Logarithmic growth of a front-illuminated photoplated film: limits and scaling

1. Premises

A p-Si photocathode is plated with silver by Ag⁺ + e⁻ → Ag. Light of intensity I and wavelength λ crosses a transparent bath, then the metal, and is absorbed in the silicon. The photon energy E = 2πħc/λ exceeds the band gap.

P1. The film is flat, continuous and of uniform thickness h, with h = 0 at t = 0. Each atom adds a volume Ω.
P2. The fraction of the light that enters the silicon is T₀e^(−bh), with T₀ and b constant. The coefficient b refers to intensity, not field amplitude.
P3. Each photon entering the silicon deposits on average η atoms, with η constant.
P4. The ions are not depleted, and nothing grows in the dark.

The incident photon flux is I/E, so

dh/dt = v₀e^(−bh),  v₀ = ηT₀ΩI/E.  (1)

2. Dimensional analysis and solution

The four quantities h, t, v₀, b contain two dimensions, length and time. They form two independent groups:

H = bh,  τ = t/t₀,  with t₀ = 1/(bv₀).

All films obeying P1–P4 therefore share one curve H(τ). Equation (1) becomes dH/dτ = e^(−H), or d(e^H)/dτ = 1. Hence e^H = 1 + τ:

h(t) = (1/b) ln(1 + bv₀t),  dh/dt = v₀/(1 + bv₀t).  (2)

The speed is positive at every finite time and h is unbounded: the film slows down but has no final thickness. Intensity and time enter h through the dose It.

The inverse of (2) is t = t₀(e^(bh) − 1). Doubling the thickness reached at τ takes a total scaled time (1 + τ)² − 1 = τ(τ + 2).

3. Short and long times

Optically thin film, τ ≪ 1:

H = τ − τ²/2 + τ³/3 − …

The leading law h = v₀t does not contain b. Its relative correction is −τ/2.

Optically thick film, τ ≫ 1. Write H = ln τ + ln(1 + 1/τ):

H = ln τ + 1/τ − 1/(2τ²) + …

Each tenfold increase in time adds, in the limit, (ln 10)/b. The speed tends to 1/(bt), which does not contain v₀.

Crossover: the limiting speeds v₀ and 1/(bt) are equal at τ = 1. There h = (ln 2)/b, and both transmission and speed have halved. The linear law exceeds H by 10% at τ = 0.206; the law ln τ falls 10% below H at τ = 5.06.

Initial thickness. Starting from a continuous layer of scaled thickness H₀ gives H = ln(e^(H₀) + τ). The excess over (2) decays as (e^(H₀) − 1)/τ at long times.

Other transmission laws. Replace e^(−H) by a positive continuous function f(H) with f·e^H → A > 0 as H → ∞. Then τ = ∫dH/f, taken from 0, and l'Hôpital's rule gives Aτe^(−H) → 1. Thus H − ln(Aτ) → 0. An exponential tail suffices for the logarithmic law; the constant A shifts the thickness by (ln A)/b.

4. Weak and strong light, weak and strong attenuation

At fixed t, both v₀ and b select the regime through τ = bv₀t; b also sets the thickness scale 1/b in h = (1/b) ln(1 + τ). For small v₀ or small b,

h ≈ v₀t − bv₀²t²/2.

For large v₀ or large b,

h ≈ (1/b)[ln(bv₀t) + 1/(bv₀t)].

So h diverges logarithmically as v₀ → ∞ and vanishes as b → ∞.

Differentiating (2) gives the local scaling exponents:

∂ln h/∂ln v₀ = ∂ln h/∂ln t = S,  ∂ln h/∂ln b = S − 1,

S = τ/[(1 + τ) ln(1 + τ)].  (3)

For small τ, S ≈ 1 − τ/2; for large τ, S ≈ 1/ln τ. The fall is monotonic, because d(1/S)/dτ = [τ − ln(1 + τ)]/τ² > 0. At τ = 3.92, S = 1/2. Beyond this point a small relative change in b alters h more than the same relative change in v₀.

Two separate samples plated for the same time at intensities I and ρI differ in thickness by

Δh = (1/b) ln[(1 + ρτ)/(1 + τ)] = (1/b)[ln ρ − (1 − 1/ρ)/τ + O(τ⁻²)],

where τ refers to the first sample. At long times an intensity ratio becomes a fixed thickness offset.

5. Finite ion supply

Relax P3 and P4: let the speed be v = v₀e^(−H)s, where s is the ratio of surface to bulk ion concentration. Ions arrive by quasi-steady diffusion across a layer of fixed thickness δ. Fick's law gives

v = v_L(1 − s),  v_L = ΩN_A·DC/δ,

with diffusivity D, bulk molar concentration C and Avogadro constant N_A. The new group is m = v₀/v_L. Eliminating s and integrating,

dH/dτ = 1/(e^H + m),  τ = e^H − 1 + mH.  (4)

The deficit relative to (2) is

ln(1 + τ) − H = ln(1 + mHe^(−H)) ≤ ln(1 + m/e),

with the maximum at H = 1.

Small m, by one iteration of (4):

H ≈ ln(1 + τ) − m ln(1 + τ)/(1 + τ).

Large m, at fixed θ = τ/m = bv_L·t:

H ≈ θ − (e^θ − 1)/m.

Growth is then linear at the diffusion-limited speed v_L.

Crossover: for m > 1 the two terms of e^H + m are equal at H = ln m, that is at τ = m − 1 + m ln m. For any fixed m, as τ → ∞,

H ≈ ln τ + (1 − m ln τ)/τ.

Finite supply delays the logarithmic law but leaves its asymptote unchanged.

6. Dark growth

Return to undepleted ions and add a constant light-independent speed v_d to (1). The new group is ε = v_d/v₀, and dH/dτ = e^(−H) + ε. The variable u = e^H obeys the linear equation du/dτ = 1 + εu, with u(0) = 1. Therefore

H = ετ + ln[1 + (1 − e^(−ετ))/ε].  (5)

For ε ≪ 1 and ετ ≪ 1:

H ≈ ln(1 + τ) + ετ(2 + τ)/[2(1 + τ)].

For ετ ≫ 1:

H ≈ ετ + ln(1 + 1/ε) − e^(−ετ)/(1 + ε).

Growth is linear again, at speed v_d. The light contributes a finite extra thickness (1/b) ln(1 + 1/ε).

For ε ≫ 1, H ≈ ετ + (1 − e^(−ετ))/ε, and there is no logarithmic stage.

Crossover: for ε < 1 the light-driven and dark speeds are equal when e^(−H) = ε, at

h_d = (1/b) ln(1/ε),  t_d = ln[2/(1 + ε)]/(bv_d).  (6)

As ε → 0, t_d tends to (ln 2)/(bv_d), independent of the intensity.

7. The logarithmic window

Let both growth channels be proportional to s. With r = e^(−H) + ε, the elimination of section 5 gives dH/dτ = r/(1 + mr). This is close to e^(−H), with the film optically thick, when

max(1, m) ≪ e^H ≪ 1/ε.

For v_d < min(v₀, v_L), the two boundaries are separated in thickness by

w = (1/b) ln[min(v₀, v_L)/v_d].  (7)

More light widens the window until v₀ = v_L. Further light moves it to greater thickness at constant width.

8. Numbers: Ag on p-Si under red light

Take λ = 650 nm and I = 10 mW/cm². Then E = 1.91 eV, above the Si band gap of 1.12 eV (300 K; compiled value, Wing 2021).

The following parameters are assumed, so the results are those of the model:

Optics and yield: b = 0.08 nm⁻¹, T₀ = 0.7, η = 0.5.
Volume per atom: Ω = 0.017 nm³.
Supply: D = 10⁻⁹ m²/s, C = 50 mol/m³, δ = 0.05 mm.
Dark speed: v_d = 0.001 nm/s.

The scales are v₀ = 1.95 nm/s, 1/b = 12.5 nm and t₀ = 6.42 s. The speed in (2) has halved at h = 8.66 nm. At long times a decade of time adds 28.8 nm.

The supply speed is v_L = 10.2 nm/s. The groups are m = 0.190 and ε = 5.14 × 10⁻⁴. The table takes each correction separately; thicknesses are in nm.

t (s) | τ | h, basic law (2) | h, finite supply (4) | h, dark growth (5)
1 | 0.156 | 1.81 | 1.55 | 1.81
10 | 1.56 | 11.7 | 10.9 | 11.7
100 | 15.6 | 35.1 | 34.7 | 35.2
1000 | 156 | 63.2 | 63.1 | 63.7
10000 | 1560 | 91.9 | 91.9 | 97.2
100000 | 1.56 × 10⁴ | 121 | 121 | 195

Basic law: reaching 100 nm takes 1.91 × 10⁴ s, and reaching 200 nm takes 5.71 × 10⁷ s. At t = 100 s the exponent is S = 0.335, and doubling the intensity adds 8.28 nm.

Supply: since m < 1, there is no diffusion-limited stage. The deficit is at most 0.845 nm. The value m = 1 is reached at I = 52.6 mW/cm².

Dark growth: it overtakes the light-driven growth at t_d = 8660 s and h_d = 94.7 nm. Because m < 1, the window width w equals h_d; it spans a fall in transmission of 3.29 decades.

A straight stretch between t₀ and t_d, rising by about 28.8 nm per decade, marks the logarithmic window in the plot of h against time for the parameters above. Finite supply only delays the film: its curve stays within 0.845 nm of the basic law, and even a dilute bath with C = 1 mol/m³ (m = 9.5) catches up at long times. Dark growth instead leaves the basic law for good, bending upward around t_d = 8660 s.

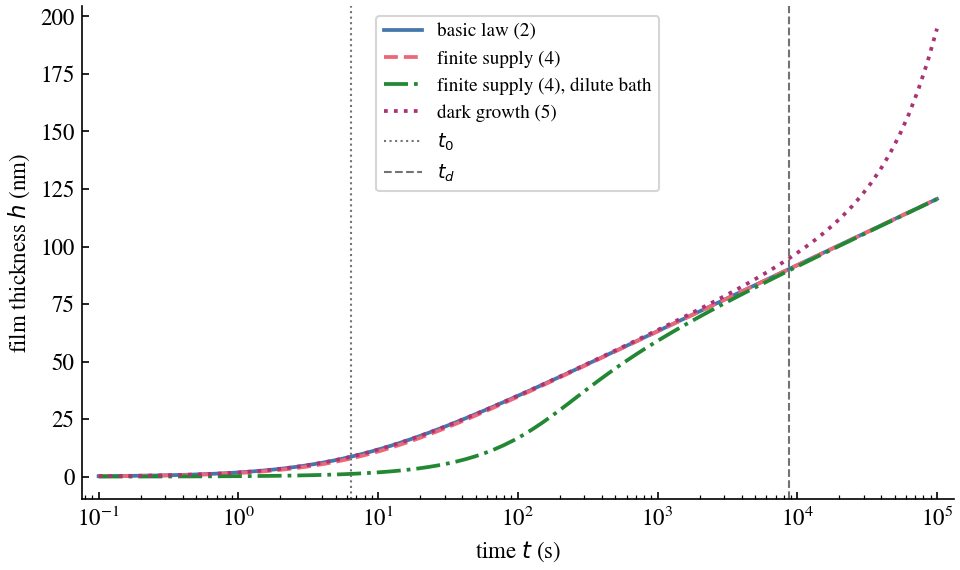

